# Recombination of A and B slowed by density fluctuations

**Premises and conventions for all problems.** Species A and B move in $d$ dimensions with the same diffusion coefficient $D$ and annihilate in pairs. Their local densities $a(\mathbf r,t)\ge 0$ and $b(\mathbf r,t)\ge 0$ obey

$$\partial_t a=D\nabla^2a-k\,ab,\qquad \partial_t b=D\nabla^2b-k\,ab ,$$

with a constant $k>0$. The initial particle positions $\mathbf r_i$ form two independent Poisson processes, each of mean density $n_0$, in unbounded space. Let

$$G(\mathbf r,t)=(4\pi Dt)^{-d/2}\,e^{-r^2/(4Dt)} .$$

The clock is set so that the equations start at a time $\tau>0$, with each particle smoothed to a Gaussian: $a(\mathbf r,\tau)=\sum_{i\in A}G(\mathbf r-\mathbf r_i,\tau)$, and likewise for $b$. Angle brackets denote the average over initial positions. The density of one species is $n(t)=\langle a\rangle=\langle b\rangle$, so $n(\tau)=n_0$.

## Problem 1. Mean-field decay and the conserved difference

(a) Find $n(t)$ if both densities are taken as uniform. (b) Show that $\varphi=a-b$ is unaffected by the reaction, and write it for $t\ge\tau$.

### Solution

(a) Uniform equal densities give $\dot n=-kn^2$. Separation of variables from $\tau$ to $t$ yields

$$n_{\rm mf}(t)=\frac{n_0}{1+kn_0(t-\tau)}\;\longrightarrow\;\frac1{kt}\qquad(t\to\infty).$$

(b) Subtracting the two equations cancels $k\,ab$, which leaves $\partial_t\varphi=D\nabla^2\varphi$. The diffusion equation carries $G(\cdot,\tau)$ into $G(\cdot,t)$, hence

$$\varphi(\mathbf r,t)=\sum_{i\in A}G(\mathbf r-\mathbf r_i,t)-\sum_{i\in B}G(\mathbf r-\mathbf r_i,t).$$

The reaction removes A and B together, so a local surplus of one species can disappear by diffusion alone.

## Problem 2. Statistics of the surplus

(a) Find the variance $\sigma^2(t)=\langle\varphi^2\rangle$. (b) Show that $\varphi/\sigma$ becomes Gaussian at late times.

### Solution

(a) For a Poisson process of density $n_0$, Campbell's theorem gives $\ln\langle e^{u\sum_i f(\mathbf r_i)}\rangle=n_0\int(e^{uf}-1)\,d^dr$. Adding the contributions of A, with $f=G$, and of B, with $f=-G$,

$$\ln\langle e^{u\varphi}\rangle=2n_0\int\left[\cosh(uG)-1\right]d^dr .$$

The odd cumulants vanish, and the even ones are $\kappa_{2j}=2n_0\int G^{2j}\,d^dr$. The Gaussian integral is

$$\int G^{p}\,d^dr=p^{-d/2}(4\pi Dt)^{-(p-1)d/2}.$$

With $p=2$,

$$\boxed{\sigma^2(t)=2n_0\,(8\pi Dt)^{-d/2}}$$

(b) The standardised cumulants scale as

$$\frac{\kappa_{2j}}{\sigma^{2j}}\propto\left[n_0(Dt)^{d/2}\right]^{1-j},$$

which tends to zero for every $j\ge2$. All moments of $\varphi/\sigma$ therefore approach those of a normal variable, and the distribution does so too. The case $j=2$ is the excess kurtosis,

$$\frac{\kappa_4}{\sigma^4}=\frac{1}{2n_0(4\pi Dt)^{d/2}} .$$

## Problem 3. A lower bound on the density

Show that $n\ge\tfrac12\langle|\varphi|\rangle$, and evaluate the bound at late times. In which dimensions does it contradict $n\simeq1/(kt)$ at late times?

### Solution

For non-negative $a$ and $b$,

$$a+b=|a-b|+2\min(a,b).$$

Averaging and dividing by 2 gives

$$n=\tfrac12\langle|\varphi|\rangle+m,\qquad m=\langle\min(a,b)\rangle\ge0 ,$$

which proves the bound. For a centred Gaussian variable,

$$\langle|\varphi|\rangle=2\int_0^\infty \frac{x\,e^{-x^2/(2\sigma^2)}}{\sqrt{2\pi}\,\sigma}\,dx=\sqrt{\frac2\pi}\,\sigma .$$

Convergence of the moments in Problem 2 carries this value over to $\varphi$ at leading order. Half of it, with $\sigma$ inserted, is

$$N(t)=\frac12\sqrt{\frac2\pi}\,\sqrt{2n_0}\,(8\pi Dt)^{-d/4}=\sqrt{\frac{n_0}{\pi}}\,(8\pi Dt)^{-d/4}.$$

The ratio of $N$ to $1/(kt)$ grows as $t^{1-d/4}$ when $d<4$. The mean-field law then falls below the bound and cannot hold at late times. For $d>4$ the ratio tends to zero and the bound gives no contradiction.

## Problem 4. The bound becomes the density

Let $d<4$. (a) Show that $n(t)\le Ct^{-d/4}$ for a suitable constant $C$. (b) Deduce that $n(t)/N(t)\to1$.

### Solution

(a) By translation invariance the diffusion term has zero average, so $\dot n=-k\langle ab\rangle$. With $s=a+b$ we have $ab=(s^2-\varphi^2)/4$, and $\langle s^2\rangle\ge\langle s\rangle^2=4n^2$. Therefore

$$\dot n\le-k\left(n^2-\frac{\sigma^2}{4}\right)=-k\left(n^2-A\,t^{-d/2}\right),\qquad A=\frac{n_0}{2}(8\pi D)^{-d/2}.$$

Compare $n$ with $u(t)=Ct^{-d/4}$. The function $u$ satisfies $\dot u\ge-k(u^2-At^{-d/2})$ provided that

$$k(C^2-A)\,t^{1-d/4}\ge\frac{d}{4}\,C .$$

For $C^2>A$ and $d<4$ the left side grows with $t$, so it suffices to satisfy this at $t=\tau$. A large enough $C$ does so, and it also gives $u(\tau)\ge n_0=n(\tau)$. The comparison theorem for first-order differential equations then yields $n\le u$ for all $t\ge\tau$.

(b) Since $\min(a,b)^2\le ab$, we have $m^2\le\langle ab\rangle=-\dot n/k$. Fix $\lambda>1$ and average over the window from $t$ to $\lambda t$, denoting this average by an overbar. The Cauchy–Schwarz inequality gives

$$\overline m\le\left[\frac{n(t)-n(\lambda t)}{k(\lambda-1)t}\right]^{1/2}\le\left[\frac{C\,t^{-1-d/4}}{k(\lambda-1)}\right]^{1/2}.$$

Hence $\overline m/N(t)$ is at most of order $t^{-(4-d)/8}$, which tends to zero. The overlap of the species thus ceases to contribute: they segregate.

Because $n$ does not increase and $N$ decreases,

$$n(\lambda t)\le\overline n\le N(t)\,[1+o(1)]+\overline m .$$

Division by $N(\lambda t)=\lambda^{-d/4}N(t)$ shows that the upper limit of $n/N$ is at most $\lambda^{d/4}$. This holds for every $\lambda>1$, so the upper limit is at most 1. Problem 3 shows that the lower limit is at least 1. Consequently

$$\boxed{n(t)\simeq\sqrt{\frac{n_0}{\pi}}\,(8\pi Dt)^{-d/4}\qquad(d<4,\ t\to\infty)}$$

This is the Ovchinnikov–Zeldovich and Toussaint–Wilczek law. The rate coefficient $k$ has dropped out, and the initial density remains.

## Problem 5. Size of the domains

A domain is a region in which $\varphi$ has one sign. Using the Gaussian limit of $\varphi$, find the mean distance $\ell$ between domain walls along a straight line.

### Solution

Campbell's theorem and the convolution of two Gaussians give the covariance

$$\langle\varphi(\mathbf 0,t)\,\varphi(\mathbf r,t)\rangle=2n_0\,G(\mathbf r,2t)=\sigma^2e^{-r^2/(8Dt)} .$$

Let $v=\partial_x\varphi$ along the line. Its variance is minus the second derivative of the covariance at the origin,

$$\sigma_v^2=\frac{\sigma^2}{4Dt}.$$

The first derivative of the covariance vanishes there, so the Gaussian variables $\varphi$ and $v$ at one point are independent. The Kac–Rice formula gives the number of zeros of $\varphi$ per unit length:

$$\int_{-\infty}^{\infty}|v|\,p(\varphi=0,v)\,dv=\frac{1}{\sqrt{2\pi}\,\sigma}\sqrt{\frac2\pi}\,\sigma_v=\frac{\sigma_v}{\pi\sigma}=\frac{1}{2\pi\sqrt{Dt}} .$$

The mean distance between walls is the inverse,

$$\boxed{\ell=2\pi\sqrt{Dt}}$$

Domains therefore grow as $\sqrt{Dt}$ in every dimension.

## Problem 6. Adatoms and vacancies on a sputtered (111) surface

A model terrace represents a sputtered metal surface of the Pt(111) kind. Adatoms (A) and surface vacancies (B) recombine when an adatom fills a vacancy. Sputtering stops and the surface is held at constant temperature. The terrace is unbounded, and all premises above apply with $d=2$. The assumed model parameters are:

- initial density of each species, $n_0=$ 0.1 nm⁻²
- common diffusion coefficient, $D=$ 1 nm²/s
- rate coefficient, $k=$ 10 nm²/s
- starting time of the continuum equations, $\tau=$ 1 s

(a) At what time do the segregated law and $1/(kt)$ cross? (b) Compare the segregated and mean-field densities at 100 s, 1000 s and 10000 s, and give the domain size. (c) Bracket the density at the last time. (d) By what factor must the time grow to halve the density?

### Solution

(a) For $d=2$ the law reads

$$n(t)\simeq\sqrt{\frac{n_0}{\pi}}\,\frac{1}{\sqrt{8\pi Dt}}=\frac1{2\pi}\sqrt{\frac{n_0}{2Dt}} .$$

Equating it to $1/(kt)$ and squaring gives

$$t_\times=\frac{8\pi^2D}{k^2n_0},$$

which is 7.90 s. The three times in question are later than this.

(b) The segregated density follows from the law in (a), the mean-field density from $n_{\rm mf}$ of Problem 1, and the domain size from $\ell=2\pi\sqrt{Dt}$.

| $t$ (s) | segregated $n$ (cm⁻²) | mean-field $n$ (cm⁻²) | $\ell$ (nm) |
|---|---|---|---|
| 100 | 3.56 × 10¹¹ | 1.00 × 10¹¹ | 62.8 |
| 1000 | 1.13 × 10¹¹ | 1.00 × 10¹⁰ | 199 |
| 10000 | 3.56 × 10¹⁰ | 1.00 × 10⁹ | 628 |

At the last time the segregated law exceeds the mean-field value by a factor of 35.6. Adatoms and vacancies together have the density $2n$, so a square of side $\ell$ then holds 281 defects on average.

(c) The lower value is the bound of Problem 3, evaluated with the Gaussian average: 3.56 × 10¹⁰ cm⁻². The excess kurtosis of $\varphi$ at this time, $1/(8\pi n_0Dt)$, is 4.0 × 10⁻⁵.

For the upper value, use Problem 4(a) with $C=n_0\sqrt\tau$, which makes $u(\tau)=n_0$. Here $A=n_0/(16\pi D)$. The remaining condition at $t=\tau$ is

$$\frac{2k(C^2-A)\sqrt\tau}{C}\ge1 ,$$

and its left side equals 1.60, so it is met. The upper bound is therefore

$$n(t)\le n_0\sqrt{\tau/t},$$

or 1.00 × 10¹¹ cm⁻² at the last time. The mean-field value lies below the whole bracket.

The density of one species is plotted against time for the terrace with $n_0=$ 0.1 nm⁻², $D=$ 1 nm²/s, $k=$ 10 nm²/s and $\tau=$ 1 s. The mean-field curve crosses the segregated law at $t_\times=$ 7.90 s and then falls ever further below it. The segregated law and the upper bound run parallel, a factor of 2.81 apart.

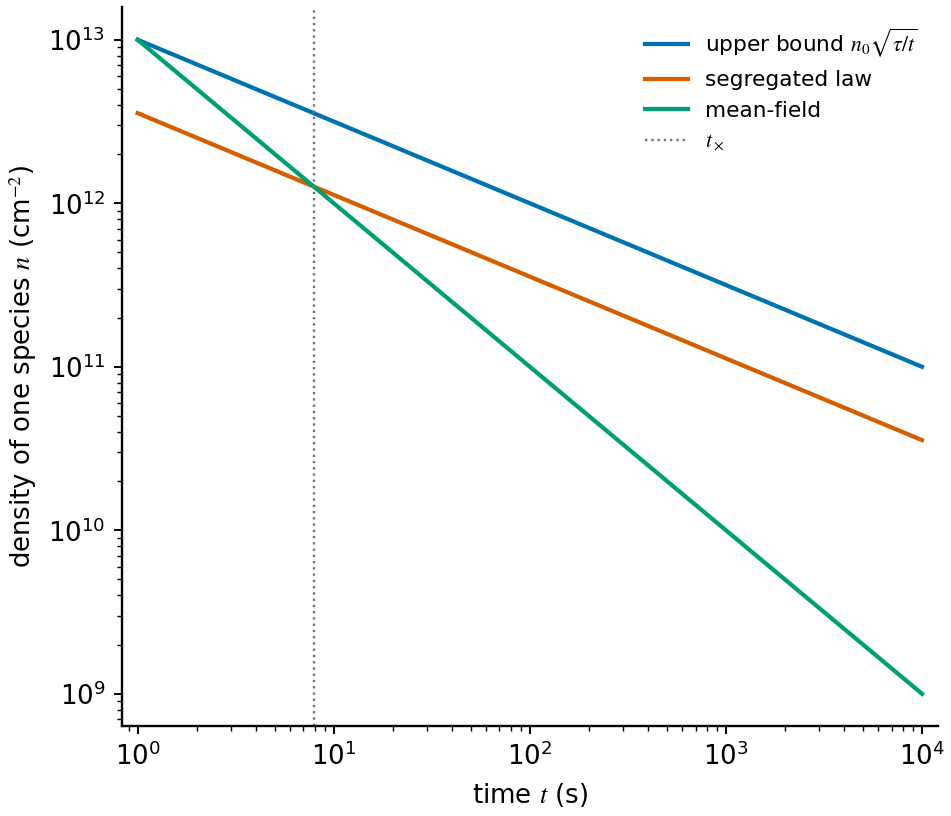

(d) The segregated density varies as $t^{-1/2}$, so halving it takes a fourfold time. The mean-field law $1/(kt)$ would require a twofold time. In this model the late recombination is limited by diffusion of the surplus out of adatom-rich and vacancy-rich domains, and a larger $k$ leaves the leading density unchanged.